\section{Two ways to count the same upsets}

A proton that crosses a tungsten contact above an SRAM cell can upset the cell in two steps: a nuclear interaction in the contact, then an upset caused by the secondary particles. Let the first step have probability $p$, and let the second have probability $q$ once the first has happened. A Monte Carlo estimate of the upset probability per proton can sample both steps. It can also force the interaction in every history and multiply the score by $p$. At the same relative error, the second method needs fewer histories by the factor
\begin{equation}
G=\frac{1-pq}{p(1-q)} .
\label{eq:claim}
\end{equation}
The derivation starts from the transport of one proton, finds the mean and variance of each score, and converts the variances into numbers of histories.

\section{Premises and conventions}

One history is one proton that enters a contact. The following premises hold.

\begin{enumerate}
\item The contacts have flat, parallel faces a distance $L$ apart. Protons enter at normal incidence, travel straight until they interact, and leave through the opposite face if they do not interact. All tracks therefore have the same available length $L$.
\item The probability of a nuclear interaction per unit path length is a constant $\mu$ along the track. Its inverse $\lambda=1/\mu$ is the mean free path.
\item A proton that crosses the contact without a nuclear interaction causes no upset.
\item If the first interaction occurs at depth $x$, the history ends in an upset with probability $u(x)$. This probability includes the random choice of secondaries, their transport and the response of the circuit. A history scores at most one upset.
\item Histories are statistically independent, and $0<p<1$ and $0<q<1$.
\end{enumerate}

The \emph{relative error} $\varepsilon$ of an estimate means the standard deviation of the estimate divided by its expected value. The method that samples both steps with their natural probabilities is called \emph{analogue}; the other is called \emph{forced}.

\section{From the track to $p$ and $q$}

Let $S(x)$ be the probability that a proton reaches depth $x$ without interacting. In the next interval $dx$ a fraction $\mu\,dx$ of these protons interacts, so
\begin{equation}
\frac{dS}{dx}=-\mu S,\qquad S(0)=1,\qquad S(x)=e^{-\mu x}.
\end{equation}
The probability density of the first interaction depth is the rate at which $S$ falls:
\begin{equation}
f(x)=\mu e^{-\mu x},\qquad 0<x<L .
\end{equation}
Its integral over the contact is the interaction probability,
\begin{equation}
p=\int_0^L \mu e^{-\mu x}\,dx=1-e^{-\mu L}.
\label{eq:p}
\end{equation}
Because $L$ and $\mu$ are the same for every history, so is $p$.

Among the histories that interact, the depth has the conditional density $f(x)/p$, which integrates to one. Averaging $u(x)$ over this density gives the upset probability after an interaction:
\begin{equation}
q=\int_0^L u(x)\,\frac{f(x)}{p}\,dx .
\label{eq:q}
\end{equation}
The upset probability per proton, which both methods must estimate, is
\begin{equation}
P_{\mathrm u}=\int_0^L u(x)f(x)\,dx=pq .
\label{eq:target}
\end{equation}

\section{The analogue score}

In the analogue method a history scores $X=1$ if it ends in an upset and $X=0$ otherwise. By Eq.~\eqref{eq:target} the score is one with probability $pq$, so
\begin{equation}
\mathrm E[X]=pq .
\end{equation}
Since $X$ takes the values zero and one, $X^2=X$, and therefore $\mathrm E[X^2]=pq$. The variance is
\begin{equation}
\mathrm{Var}\,X=\mathrm E[X^2]-\mathrm E[X]^2=pq-(pq)^2=pq(1-pq).
\label{eq:varX}
\end{equation}

\section{The forced score}

The forced method draws the interaction depth from the conditional density $f(x)/p$. Its cumulative distribution is $(1-e^{-\mu x})/p$. Setting this equal to a random number $\xi$, uniform between zero and one, and solving for $x$ gives the sampling rule
\begin{equation}
x=-\frac{1}{\mu}\ln(1-p\,\xi).
\label{eq:sample}
\end{equation}
At $\xi=0$ the depth is zero. At $\xi=1$ it is $-\ln(1-p)/\mu=L$, by Eq.~\eqref{eq:p}. Every sampled interaction thus lies inside the contact.

From this depth on, the simulation proceeds as in the analogue method. Let $B=1$ if an upset follows and $B=0$ if not. Given $x$, the probability of $B=1$ is $u(x)$. Averaged over the sampled depth it is the integral in Eq.~\eqref{eq:q}, which equals $q$. The history then scores
\begin{equation}
Y=pB .
\end{equation}
Its expected value is
\begin{equation}
\mathrm E[Y]=p\,\mathrm E[B]=pq ,
\end{equation}
so the forced estimate has the same expected value as the analogue one. The part of the proton population that crosses without interacting has total probability $1-p$ and contributes zero by the third premise, so no further term is needed.

Since $B^2=B$, the second moment is $\mathrm E[Y^2]=p^2q$, and
\begin{equation}
\mathrm{Var}\,Y=p^2q-(pq)^2=p^2q(1-q).
\label{eq:varY}
\end{equation}
The depth dependence of $u(x)$ enters this variance through $q$ alone, because the score has two possible values and $q$ fixes their probabilities.

\section{From variance to number of histories}

Let $Z$ stand for either score, and let $\bar Z$ be its average over $N$ histories. Independence makes the variances add, so $\mathrm{Var}\,\bar Z=\mathrm{Var}\,Z/N$. The relative error satisfies
\begin{equation}
\varepsilon^2=\frac{\mathrm{Var}\,Z}{N\,\mathrm E[Z]^2},
\qquad\text{hence}\qquad
N=\frac{1}{\varepsilon^2}\,\frac{\mathrm{Var}\,Z}{\mathrm E[Z]^2}.
\label{eq:N}
\end{equation}
Inserting Eqs.~\eqref{eq:varX} and \eqref{eq:varY}, with expected value $pq$ in both cases, gives
\begin{equation}
N_{\mathrm a}=\frac{1-pq}{\varepsilon^2\,pq},
\qquad
N_{\mathrm f}=\frac{1-q}{\varepsilon^2\,q}.
\label{eq:both}
\end{equation}
The subscripts denote the analogue and forced methods. The interaction probability has dropped out of $N_{\mathrm f}$: the weight $p$ multiplies the mean and the standard deviation alike.

Dividing the two numbers removes $\varepsilon$ and yields
\begin{equation}
G=\frac{N_{\mathrm a}}{N_{\mathrm f}}
=\frac{1-pq}{pq}\,\frac{q}{1-q}
=\frac{1-pq}{p(1-q)},
\end{equation}
which is Eq.~\eqref{eq:claim}. Here $N$ is treated as a real number; a planned run uses the next integer if $N$ is not already one.

An upset rate follows from $P_{\mathrm u}$ by multiplication with the number of protons that enter the contacts per unit time. If that number is known, it scales the mean and the standard deviation equally. The relative error, the required $N$ and the gain $G$ then apply to the rate as well.

\section{Where the gain comes from}

The analogue variance can be split according to whether the proton interacts. Let $I=1$ for an interaction and $I=0$ otherwise. Given $I$, the expected score is $qI$ and the variance of the score is $q(1-q)I$. The law of total variance then gives
\begin{equation}
\mathrm{Var}\,X=\underbrace{p\,q(1-q)}_{\text{upset or not}}
+\underbrace{q^2\,p(1-p)}_{\text{interaction or not}} .
\end{equation}
Division by $\mathrm{Var}\,Y=p^2q(1-q)$ gives
\begin{equation}
G=\frac1p+\frac{q(1-p)}{p(1-q)} .
\label{eq:split}
\end{equation}
The first term says that an analogue run needs $1/p$ histories, on average, to obtain one interaction. The second term comes from the random number of interactions in an analogue run, a fluctuation that forcing removes.

Three consequences follow.

\begin{itemize}
\item Both terms in Eq.~\eqref{eq:split} are positive, so $G>1/p>1$.
\item As $q\to0$ at fixed $p$, the second term vanishes and $G\to1/p$.
\item As $p\to1$ at fixed $q$, $G\to1$: when every proton interacts, forcing changes nothing.
\end{itemize}

The weight deserves a separate check in any code. Without it, a forced run estimates $q$ instead of $pq$ and overstates the upset probability by the factor $1/p$. The relative error of the run does not reveal the mistake, because a constant factor cancels in Eq.~\eqref{eq:N}.

\section{Gain in computing time}

A forced history simulates secondaries every time, so it costs more than an average analogue history. Let $a>0$ be the mean cost of following a proton to its interaction or exit, taken as equal in both methods. Let $b$ be the mean additional cost once an interaction has occurred. The conditional distribution of events after an interaction is the same in both methods, so $b$ is the same too. The mean costs per history are
\begin{equation}
t_{\mathrm a}=a+pb,\qquad t_{\mathrm f}=a+b .
\end{equation}
With $r=b/a$, the ratio of expected computing times at equal relative error is
\begin{equation}
G_t=\frac{N_{\mathrm a}t_{\mathrm a}}{N_{\mathrm f}t_{\mathrm f}}
=G\,\frac{1+pr}{1+r}.
\label{eq:time}
\end{equation}
The last fraction has the derivative
\begin{equation}
\frac{d}{dr}\,\frac{1+pr}{1+r}=-\frac{1-p}{(1+r)^2}<0 ,
\end{equation}
so $G_t$ falls steadily from $G$ at $r=0$ towards the limit
\begin{equation}
\lim_{r\to\infty}G_t=pG=\frac{1-pq}{1-q}=1+\frac{q(1-p)}{1-q}>1 .
\end{equation}
Under the stated cost model, forcing therefore saves time for every finite $r\ge0$. In the limit $r\to\infty$, the gain in computing time is the fraction $p$ of the gain $G$ in histories.

\section{Why equal track lengths matter}

Suppose now that the track length varies from history to history, so that the interaction probability is a random variable $P$ with mean $\bar p$ and variance $s^2$. Assume in addition that $q$ does not depend on the track length. The forced score is $Y=PB$, with $B$ independent of $P$.

An analogue score is still zero or one, with mean $\bar p q$, so its variance is $\bar p q(1-\bar p q)$. The forced score has the same mean, and its second moment is
\begin{equation}
\mathrm E[Y^2]=q\,\mathrm E[P^2]=q(\bar p^2+s^2).
\end{equation}
Subtracting $\bar p^2q^2$ gives
\begin{equation}
\mathrm{Var}\,Y=q\left[\bar p^2(1-q)+s^2\right].
\end{equation}
Since the means agree, the ratio of the variances is the gain:
\begin{equation}
G_s=\frac{\bar p(1-\bar p q)}{\bar p^2(1-q)+s^2}.
\label{eq:spread}
\end{equation}
For $s=0$ this is Eq.~\eqref{eq:claim} with $p=\bar p$. Any spread in $P$ enlarges the denominator and lowers the gain, because the weights themselves now fluctuate.

The gain still cannot fall below one. Since $0\le P\le1$, we have $P^2\le P$, hence $s^2\le\bar p-\bar p^2$. The denominator in Eq.~\eqref{eq:spread} is then at most $\bar p-\bar p^2q$, which is the numerator. Equal track lengths are thus the condition for the formula in Eq.~\eqref{eq:claim}, while $G_s\ge1$ holds without them.

\section{Steps for a forced run}

The derivation translates into the following procedure for equal tracks.

\begin{enumerate}
\item Compute $p=1-e^{-L/\lambda}$ once.
\item For each history, draw $\xi$ and place the interaction at the depth given by Eq.~\eqref{eq:sample}.
\item Simulate the secondaries and the circuit response with their natural probabilities, and count the upsets.
\item After $N$ histories with $K$ upsets, report
\begin{equation}
\widehat P_{\mathrm u}=p\,\frac{K}{N}.
\end{equation}
\item For $K>0$, estimate the relative error by replacing $q$ with $K/N$ in Eq.~\eqref{eq:both}:
\begin{equation}
\widehat\varepsilon=\sqrt{\frac{1-K/N}{K}} .
\end{equation}
\end{enumerate}

The last formula follows from $\varepsilon^2=(1-q)/(Nq)$, since $Nq$ is replaced by $K$.

\section{Numerical illustration: protons through tungsten contacts}

Consider a model of tungsten contacts above an SRAM, with a height $L$ of 300 nm and protons at normal incidence. The target relative error is 0.05. The model uses three assumed parameters: a mean free path $\lambda$ of 10 cm for nuclear interactions, an upset probability $q$ of 0.02 after an interaction, and a cost ratio $r$ of 100. The results below belong to this model.

\textbf{Interaction probability.} Equation~\eqref{eq:p} gives $p$ = 3.00 × 10⁻⁶. The upset probability per proton is $pq$ = 6.00 × 10⁻⁸.

\textbf{Histories.} Equation~\eqref{eq:both} gives

\begin{center}
\begin{tabular}{lll}
Quantity & Analogue & Forced \\
\hline
Histories needed & 6.67 × 10⁹ & 19600 \\
Expected interactions simulated & 2.00 × 10⁴ & 19600 \\
Expected upsets counted & 400 & 392 \\
\end{tabular}
\end{center}

The second row is $pN_{\mathrm a}$ for the analogue run and $N_{\mathrm f}$ for the forced run. The third row is $q$ times the second. The two runs simulate similar numbers of interactions; the analogue run spends its remaining histories on protons that cross the contact and score zero.

\textbf{Gain.} The reduction in histories is
\[
G=\frac{1-pq}{p(1-q)},
\]
with the value 3.40 × 10⁵. With the assumed cost ratio, Eq.~\eqref{eq:time} gives a reduction in expected computing time by a factor of 3370. For this model, forcing the interaction and weighting each upset by $p$ therefore reaches the target relative error with 19600 histories in place of 6.67 × 10⁹.

The fall of the gain in computing time from $G$ towards $pG$, described by Eq.~\eqref{eq:time}, is plotted here against the cost ratio $r$, with $L$ = 300 nm, $\lambda$ = 10 cm and $q$ = 0.02 held fixed. The curve stays near $G$ while $r$ is well below one, then falls nearly as $1/r$, and levels off just above one where $pr$ is large. At the assumed ratio $r$ = 100 it is still on the falling part, far above its limit.

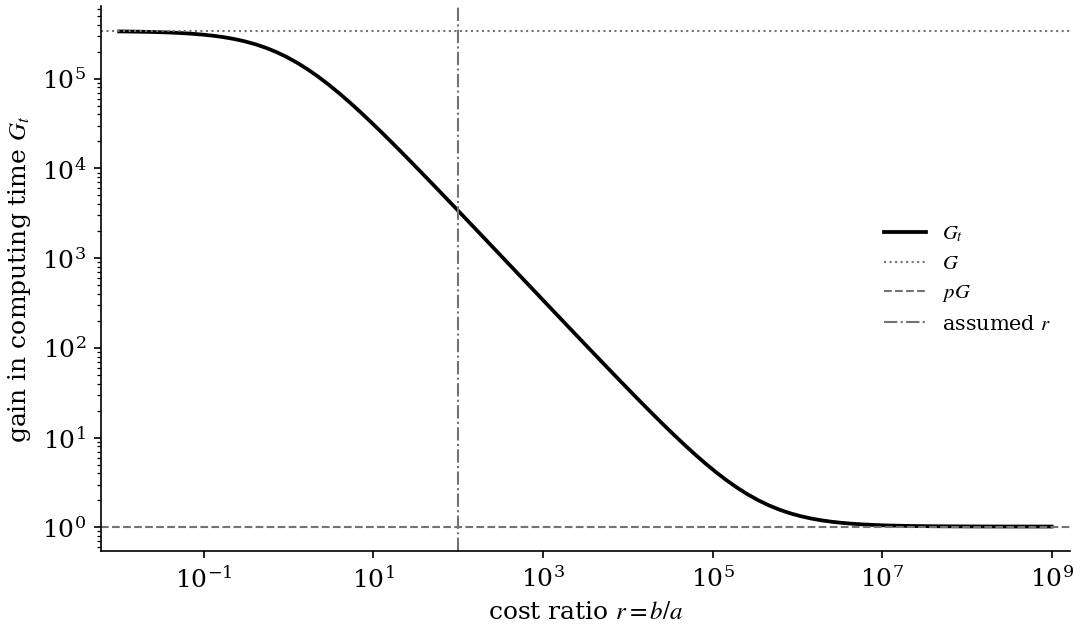

